\section*{Residual charge after a neutral but mismatched electron--hole erase}

\subsection*{Premises}

A charge-trap memory cell is programmed by placing electrons in a nitride layer and erased by adding holes to that layer. The erase is called neutral when the holes and the electrons carry total charges of equal magnitude, and mismatched when the two distributions differ in width. SI units are used, $q$ is the elementary charge, and the results hold under four premises.

\begin{enumerate}
\item The stored charge lies in a sheet of zero thickness parallel to the channel. It depends on the coordinate $x$ along the channel, is uniform across the channel width, and does not move along the sheet.

\item Electrons and holes have Gaussian profiles centred at $x=0$, whose widths are the standard deviations $s_e$ and $s_h$:
\begin{equation}
g_i(x)=\frac{1}{\sqrt{2\pi}\,s_i}\exp\left(-\frac{x^2}{2s_i^2}\right),\qquad i=e,h .
\label{eq:gauss}
\end{equation}
Each profile has unit area. In a neutral erase each species carries a charge of magnitude $\lambda>0$ per unit channel width.

\item The gate and the channel surface are infinite parallel equipotential planes. Between them lie, counted from the channel, a tunnel oxide of thickness $t_t$, a nitride of thickness $2d$ with the sheet in its midplane, and a blocking oxide of thickness $t_b$. The layers are linear and isotropic, with permittivity $\varepsilon_o$ in both oxides and $\varepsilon_n$ in the nitride.

\item The channel surface is held at its threshold potential. The local threshold shift $\Delta V(x)$ is defined as the change of gate voltage that returns the normal electric displacement at the point $x$ of this surface to its threshold value in the uncharged cell. The channel is of n type, so a point is above threshold when the gate voltage exceeds its local threshold.
\end{enumerate}

The width ratio and the peak magnitude of the programmed charge density are written
\begin{equation}
r=\frac{s_h}{s_e},\qquad \sigma_p=\frac{\lambda}{\sqrt{2\pi}\,s_e}.
\label{eq:defs}
\end{equation}
The problems take $r>1$. Exchanging the two widths at fixed $\lambda$ reverses the sign of the net charge density and of the threshold shift after a neutral erase, which covers the case $r<1$.

\subsection*{Result}

A neutral erase leaves the sheet charge density
\begin{equation}
\sigma(x)=\lambda\,[g_h(x)-g_e(x)] ,
\label{eq:sigma}
\end{equation}
whose integral over $x$ is zero. For $s_h\neq s_e$ this density changes sign at $x=\pm x_0$, where
\begin{equation}
x_0^2=\frac{2s_e^2s_h^2\,\ln(s_h/s_e)}{s_h^2-s_e^2}.
\label{eq:x0}
\end{equation}
For $r>1$ a negative core is flanked by two positive wings. The threshold shift then obeys
\begin{equation}
\int_{-\infty}^{\infty}\Delta V(x)\,dx=0,\qquad
0<\Delta V(0)<V_p\left(1-\frac1r\right),
\label{eq:main}
\end{equation}
where
\begin{equation}
V_p=\frac{\sigma_p}{C_b},\qquad
\frac{1}{C_b}=\frac{t_b}{\varepsilon_o}+\frac{d}{\varepsilon_n},
\label{eq:Vp}
\end{equation}
and $C_b$ is the capacitance per unit area between the sheet and the gate. Zero net charge therefore does not restore the local threshold: it stays raised at the centre and is lowered elsewhere. Problems 1 and 2 establish the charge profile, Problems 3 to 5 the threshold, and Problem 6 applies both to a silicon-rich nitride cell.

\subsection*{Problem 1. The sign change}

Show that $\sigma$ is negative for $|x|<x_0$ and positive for $|x|>x_0$, with $x_0$ given by Eq.~\eqref{eq:x0}, and that $s_e<x_0<s_h$.

\paragraph{Solution.}
Both profiles are positive, so $\sigma$ has the sign opposite to that of $\ln(g_e/g_h)$. Equation~\eqref{eq:gauss} gives
\begin{equation}
\ln\frac{g_e}{g_h}=\ln r-\frac{x^2}{2}\,\frac{s_h^2-s_e^2}{s_e^2s_h^2}.
\label{eq:log}
\end{equation}
For $r>1$ the right side is positive at $x=0$ and falls linearly with $x^2$. It therefore vanishes at a single value of $x^2$, and solving for that value gives Eq.~\eqref{eq:x0}. With this root Eq.~\eqref{eq:log} becomes
\begin{equation}
\ln\frac{g_e}{g_h}=\left(1-\frac{x^2}{x_0^2}\right)\ln r .
\label{eq:log2}
\end{equation}
Electrons thus outnumber holes for $|x|<x_0$, and holes outnumber electrons for $|x|>x_0$. Exchanging the widths reverses the signs of both the logarithm and the denominator in Eq.~\eqref{eq:x0}, so it leaves $x_0$ unchanged.

To locate the root, put $v=r^2$. Then
\begin{equation}
\frac{x_0^2}{s_e^2}=\frac{v\ln v}{v-1},\qquad
\frac{x_0^2}{s_h^2}=\frac{\ln v}{v-1}.
\label{eq:bounds}
\end{equation}
For $v>1$ the logarithm satisfies $1-1/v<\ln v<v-1$. The lower inequality makes the first ratio greater than one, and the upper inequality makes the second ratio less than one, which proves $s_e<x_0<s_h$.

\subsection*{Problem 2. The size of the residual charge}

Show that $\sigma$ has its minimum at $x=0$ and its maxima at $x=\pm x_1$, where $x_1=\sqrt3\,x_0$, with the values
\begin{equation}
\frac{\sigma(0)}{\sigma_p}=-\left(1-\frac1r\right),\qquad
\frac{\sigma(x_1)}{\sigma_p}=\left(1-\frac{1}{r^2}\right)r^{-(r^2+2)/(r^2-1)} .
\label{eq:extrema}
\end{equation}
Show also that complete recombination of electrons with holes at the same position leaves the fraction
\begin{equation}
f=\operatorname{erf}(r\xi)-\operatorname{erf}(\xi),\qquad
\xi=\sqrt{\frac{\ln r}{r^2-1}},
\label{eq:f}
\end{equation}
of each species in the sheet.

\paragraph{Solution.}
Since $g_i'=-x\,g_i/s_i^2$, the slope of the profile is
\begin{equation}
\sigma'(x)=\frac{\lambda\,x\,g_h}{s_e^2}\left(\frac{g_e}{g_h}-\frac{1}{r^2}\right).
\label{eq:slope}
\end{equation}
It vanishes at $x=0$ and where $g_e/g_h=r^{-2}$. By Eq.~\eqref{eq:log2} the second condition reads $1-x^2/x_0^2=-2$, so $x^2=3x_0^2$. The ratio $g_e/g_h$ falls with $|x|$, so the slope is positive for $0<x<x_1$ and negative for $x>x_1$. Because $\sigma$ is even and is positive in the wings, the centre is its minimum and $\pm x_1$ are its maxima.

At the centre $\lambda g_e=\sigma_p$ and $\lambda g_h=\sigma_p/r$, which gives the first value in Eq.~\eqref{eq:extrema}. At $x_1$ the density is $\lambda g_h(x_1)(1-r^{-2})$. Equation~\eqref{eq:bounds} gives $x_1^2/(2s_h^2)=3\ln r/(r^2-1)$, and hence
\begin{equation}
\lambda g_h(x_1)=\frac{\sigma_p}{r}\,r^{-3/(r^2-1)} .
\end{equation}
Collecting the powers of $r$ gives the second value.

Recombination at a given position removes equal numbers of electrons and holes there, so it leaves $\sigma(x)$ unchanged. It is complete when the minority species at each position is used up. The surviving electrons then occupy the core and carry a charge of magnitude
\begin{equation}
\lambda\int_{-x_0}^{x_0}(g_e-g_h)\,dx
=\lambda\left[\operatorname{erf}\frac{x_0}{\sqrt2\,s_e}-\operatorname{erf}\frac{x_0}{\sqrt2\,s_h}\right].
\end{equation}
By Eq.~\eqref{eq:bounds} the two arguments are $r\xi$ and $\xi$, so this charge is $f\lambda$. Neutrality and symmetry assign the charge $f\lambda/2$ to each wing. The surviving fraction is fixed by the width ratio and is independent of $\lambda$.

\subsection*{Problem 3. From stored charge to threshold shift}

Define the Fourier transform by $\tilde\sigma(k)=\int\sigma(x)e^{-ikx}\,dx$, taken over the whole axis. Show that for the stack of premise 3
\begin{equation}
\widetilde{\Delta V}(k)=-\frac{H(k)}{C_b}\,\tilde\sigma(k),
\label{eq:transfer}
\end{equation}
where $H$ is even, $H(0)=1$ and $0<H(k)<1$ for $k\neq0$, and find $H$.

\paragraph{Solution.}
By superposition, the field of the stored charge can be calculated with both electrodes grounded and then added to the field of the applied voltage. Label the channel side of the sheet by $j=t$ and the gate side by $j=b$. On each side let $z$ be the distance from the electrode toward the sheet. Within each layer Laplace's equation for the transformed potential reads $\partial_z^2\tilde\phi=k^2\tilde\phi$. Both $\tilde\phi$ and $\varepsilon\,\partial_z\tilde\phi$ are continuous at the oxide--nitride interface, and the latter is the displacement directed toward the electrode.

Let $D_j$ be this displacement at the electrode, where $\tilde\phi=0$. The potential in the oxide is $D_j\sinh(kz)/(\varepsilon_o k)$. Its continuation into the nitride, with $\zeta=z-t_j$, is
\begin{equation}
\tilde\phi=D_j\left[\frac{\sinh kt_j\,\cosh k\zeta}{\varepsilon_o k}
+\frac{\cosh kt_j\,\sinh k\zeta}{\varepsilon_n k}\right].
\end{equation}
At the sheet, $\zeta=d$, the potential is $D_jA_j$ and the displacement is $D_jB_j$, with
\begin{equation}
A_j=\frac{\sinh kt_j\,\cosh kd}{\varepsilon_o k}+\frac{\cosh kt_j\,\sinh kd}{\varepsilon_n k},
\label{eq:A}
\end{equation}
\begin{equation}
B_j=\cosh kt_j\,\cosh kd+\frac{\varepsilon_n}{\varepsilon_o}\sinh kt_j\,\sinh kd .
\label{eq:B}
\end{equation}
Continuity of the potential across the sheet requires $D_tA_t=D_bA_b$, and Gauss's law requires $D_tB_t+D_bB_b=\tilde\sigma$. Eliminating $D_b$ gives the displacement directed into the channel,
\begin{equation}
D_t=\frac{\tilde\sigma}{B_t+A_tB_b/A_b}.
\end{equation}

As $k\to0$, $B_j\to1$ and $A_j\to A_j(0)=t_j/\varepsilon_o+d/\varepsilon_n$. Thus $A_b(0)=1/C_b$, and the capacitance $C_s$ per unit area of the whole stack is given by $1/C_s=A_t(0)+A_b(0)$. Raising the gate voltage by $V$ adds the uniform displacement $C_sV$ directed into the channel. Premise 4 requires this addition to cancel the contribution of the stored charge at the point considered, so $\widetilde{\Delta V}=-D_t/C_s$. This is Eq.~\eqref{eq:transfer} with
\begin{equation}
H(k)=\frac{1+A_t(0)/A_b(0)}{B_t+A_tB_b/A_b}.
\label{eq:H}
\end{equation}
The functions $A_j$ and $B_j$ are even in $k$ and positive, so $H$ is even and positive, and $H(0)=1$.

For the upper bound take $k\neq0$ and $D_j=1$. The potential is then positive for $z>0$, and the displacement, whose derivative is $\varepsilon k^2\tilde\phi$, rises from $1$ at the electrode to $B_j$ at the sheet. Since $A_j$ is the integral over $z$ of the displacement divided by $\varepsilon$,
\begin{equation}
B_j>1,\qquad A_j(0)<A_j<B_jA_j(0).
\end{equation}
It follows that $B_t>1$, $A_t>A_t(0)$ and $B_b/A_b>1/A_b(0)$. The denominator of Eq.~\eqref{eq:H} therefore exceeds the numerator, and $H<1$.

\subsection*{Problem 4. The threshold after a neutral erase}

Prove Eq.~\eqref{eq:main} and show that $\Delta V$ is largest at $x=0$. Show also that, when all layer thicknesses shrink by a common factor at fixed widths,
\begin{equation}
\frac{\Delta V(x)}{V_p}\longrightarrow-\frac{\sigma(x)}{\sigma_p}.
\label{eq:thin}
\end{equation}
This limit is called the thin-stack limit below.

\paragraph{Solution.}
The transform of $g_i$ is $\exp(-k^2s_i^2/2)$. Inverting Eq.~\eqref{eq:transfer} for the density of Eq.~\eqref{eq:sigma} gives
\begin{equation}
\Delta V(x)=U_e(x)-U_h(x),
\label{eq:dV}
\end{equation}
\begin{equation}
U_i(x)=\frac{\lambda}{\pi C_b}\int_0^\infty H(k)\,e^{-k^2s_i^2/2}\cos kx\,dk .
\label{eq:U}
\end{equation}
Here $U_e$ is the shift of the programmed cell before the holes are added. The transform of $\Delta V$ is smooth and, through its Gaussian factors, rapidly decreasing, so $\Delta V$ is continuous and integrable. Its integral equals its transform at $k=0$, which vanishes because $\tilde\sigma(0)=0$. This is the first part of Eq.~\eqref{eq:main}.

At the centre,
\begin{equation}
\Delta V(0)=\frac{\lambda}{\pi C_b}\int_0^\infty H(k)\left(e^{-k^2s_e^2/2}-e^{-k^2s_h^2/2}\right)dk .
\label{eq:centre}
\end{equation}
For $s_h>s_e$ and $k>0$ both $H$ and the bracket are positive, so $\Delta V(0)>0$. Replacing $H$ by $1$ increases the integral. With $\int_0^\infty e^{-k^2s^2/2}\,dk=\sqrt{\pi/2}\,/s$, the increased value is $V_p(1-1/r)$, which completes Eq.~\eqref{eq:main}. A continuous function with zero integral that is positive at one point must be negative on some interval, so part of the channel has a lowered threshold.

At $x\neq0$ the positive integrand of Eq.~\eqref{eq:centre} is multiplied by $\cos kx$, and hence $|\Delta V(x)|<\Delta V(0)$. The gate voltage needed to bring every point of the channel to threshold therefore exceeds that of the uncharged cell by $\Delta V(0)$.

Finally, $H$ depends on $k$ and the thicknesses through the products $kt_t$, $kt_b$ and $kd$. Shrinking the thicknesses by a common factor is equivalent to shrinking $k$ in $H$, so $H\to1$ at each $k$. Since $0<H\le1$, the dominated convergence theorem allows the limit to be taken inside Eq.~\eqref{eq:U}, with the result $C_bU_i\to\lambda g_i$. This proves Eq.~\eqref{eq:thin}. In the thin-stack limit the threshold shift changes sign at $\pm x_0$ and has the extreme values of Eq.~\eqref{eq:extrema}, multiplied by $-V_p$.

\subsection*{Problem 5. Changing the hole dose}

Let the holes carry the charge $\eta\lambda$ per unit width, with $\eta>0$. Show that no value of $\eta$ restores the threshold at all $x$ when the widths differ. Find the value $\eta_c$ that restores it at the centre, and show that this dose leaves a lowered threshold elsewhere.

\paragraph{Solution.}
By linearity the shift is $\Delta V_\eta=U_e-\eta U_h$. If it vanishes at all $x$, its transform vanishes at all $k$. Because $H$ has no zeros, this requires
\begin{equation}
e^{-k^2s_e^2/2}=\eta\,e^{-k^2s_h^2/2}\qquad\text{for all }k .
\end{equation}
Setting $k=0$ gives $\eta=1$, and any other $k$ then gives $s_h=s_e$. Restoring the whole threshold profile thus requires equal widths as well as equal charges.

The centre is restored by
\begin{equation}
\eta_c=\frac{U_e(0)}{U_h(0)},
\label{eq:eta}
\end{equation}
which exceeds one because $U_e(0)>U_h(0)>0$. The cell then holds a net positive charge, and Eq.~\eqref{eq:transfer} at $k=0$ gives
\begin{equation}
\int_{-\infty}^{\infty}\Delta V_{\eta_c}(x)\,dx=-\frac{(\eta_c-1)\lambda}{C_b}<0 .
\end{equation}
The shift is therefore negative on part of the channel. In the thin-stack limit $\eta_c=r$ and
\begin{equation}
\frac{\Delta V_{\eta_c}(x)}{V_p}=e^{-x^2/2s_e^2}-e^{-x^2/2s_h^2},
\label{eq:over}
\end{equation}
which is negative at every $x\neq0$.

\subsection*{Problem 6. A silicon-rich nitride cell}

A silicon-rich nitride layer holds electrons with $s_e=20$~nm and is erased with holes with $s_h=40$~nm. Represent the cell by a model with the following assumed parameters: thicknesses $t_t=4$~nm, $2d=6$~nm and $t_b=8$~nm, relative permittivities of 4 for the oxides and 8 for the nitride, and a programmed peak electron density $\sigma_p/q=0.04$~nm$^{-2}$. Find the residual charge and the threshold shifts after a neutral erase, and the hole dose that restores the centre.

\paragraph{Solution.}
The width ratio is $r=2$, so Eq.~\eqref{eq:x0} reduces to $x_0^2=\tfrac83 s_e^2\ln2$. The charge changes sign and reaches its positive maxima at the distances
\begin{equation}
x_0=27.2\ \mathrm{nm},\qquad x_1=47.1\ \mathrm{nm}
\end{equation}
from the centre. Equation~\eqref{eq:extrema} gives $\sigma(0)=-\sigma_p/2$ and $\sigma(x_1)=3\sigma_p/16$. Equation~\eqref{eq:f} gives $\xi=0.481$ and $f=0.323$, so 32.3\,\% of the electrons survive complete local recombination, together with an equal number of holes. These positions and fractions follow from the two widths and contain none of the assumed parameters.

The absolute charges and the voltages depend on the assumed parameters and are those of the model. By Eq.~\eqref{eq:defs} the programmed cell holds $\lambda/q=2.01$ electrons per nanometre of channel width. After the erase, 0.647 electrons per nanometre remain in the core and 0.324 holes per nanometre in each wing. Equation~\eqref{eq:Vp} gives the voltage scale $V_p=1.72$~V.

With $u=ks_e$, Eq.~\eqref{eq:U} takes the form
\begin{equation}
U_i(x)=V_p\sqrt{\frac2\pi}\int_0^\infty H\!\left(\frac{u}{s_e}\right)
\exp\left(-\frac{u^2s_i^2}{2s_e^2}\right)\cos\frac{ux}{s_e}\,du ,
\label{eq:scaled}
\end{equation}
where $H$ follows from Eqs.~\eqref{eq:A}, \eqref{eq:B} and \eqref{eq:H}; for this stack $H(1/s_e)=0.888$. The last column of the table comes from numerical integration of Eq.~\eqref{eq:scaled}. The middle column comes from Eqs.~\eqref{eq:thin} and \eqref{eq:over} with the same $V_p$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Thin-stack limit & Finite stack\\
\hline
Programmed shift $U_e(0)$ (V) & 1.72 & 1.55\\
Neutral erase, $\Delta V(0)$ (V) & 0.860 & 0.719\\
Neutral erase, $\Delta V(x_1)$ (V) & −0.322 & −0.269\\
Zero of $\Delta V$ (nm) & 27.2 & 29.1\\
Dose ratio $\eta_c$ & 2 & 1.86\\
$\Delta V_{\eta_c}(x_1)$ (V) & −0.752 & −0.643\\
\hline
\end{tabular}
\end{center}

The finite stack reduces the magnitudes of the shifts at the centre and at $x_1$, and it places a zero of $\Delta V$ between $x_0$ and $x_1$. Restoring the centre takes 1.86 times the neutral hole dose and lowers the threshold at $\pm x_1$ to 0.643~V below that of the uncharged cell. After the neutral erase the model cell holds no net charge, yet its threshold at $\pm x_1$ lies 0.269~V below the uncharged value, while its centre lies 0.719~V above it and retains 46\,\% of the programmed shift.

A raised centre between two lowered wings remains after the neutral erase, and the larger hole dose that restores the centre only deepens the wings. The curves show the threshold shift along the channel in the thin-stack limit, where $\eta_c=r$, for $s_e=20$~nm, $s_h=40$~nm and $V_p=1.72$~V. The points are the finite-stack values of the table for the neutral erase, at the centre, at the zeros and at $\pm x_1$.

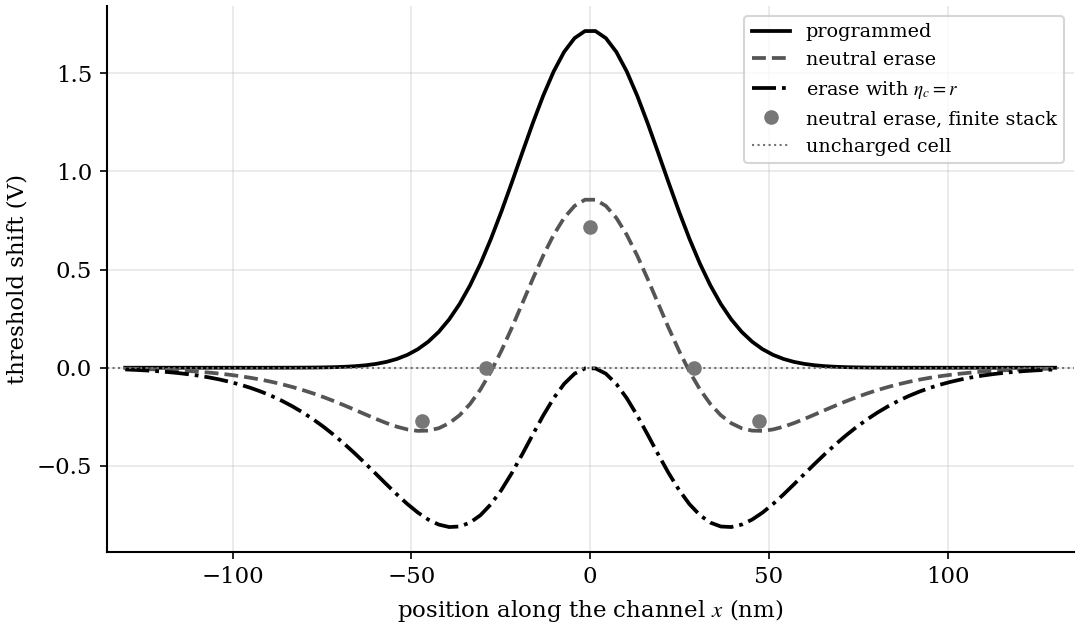

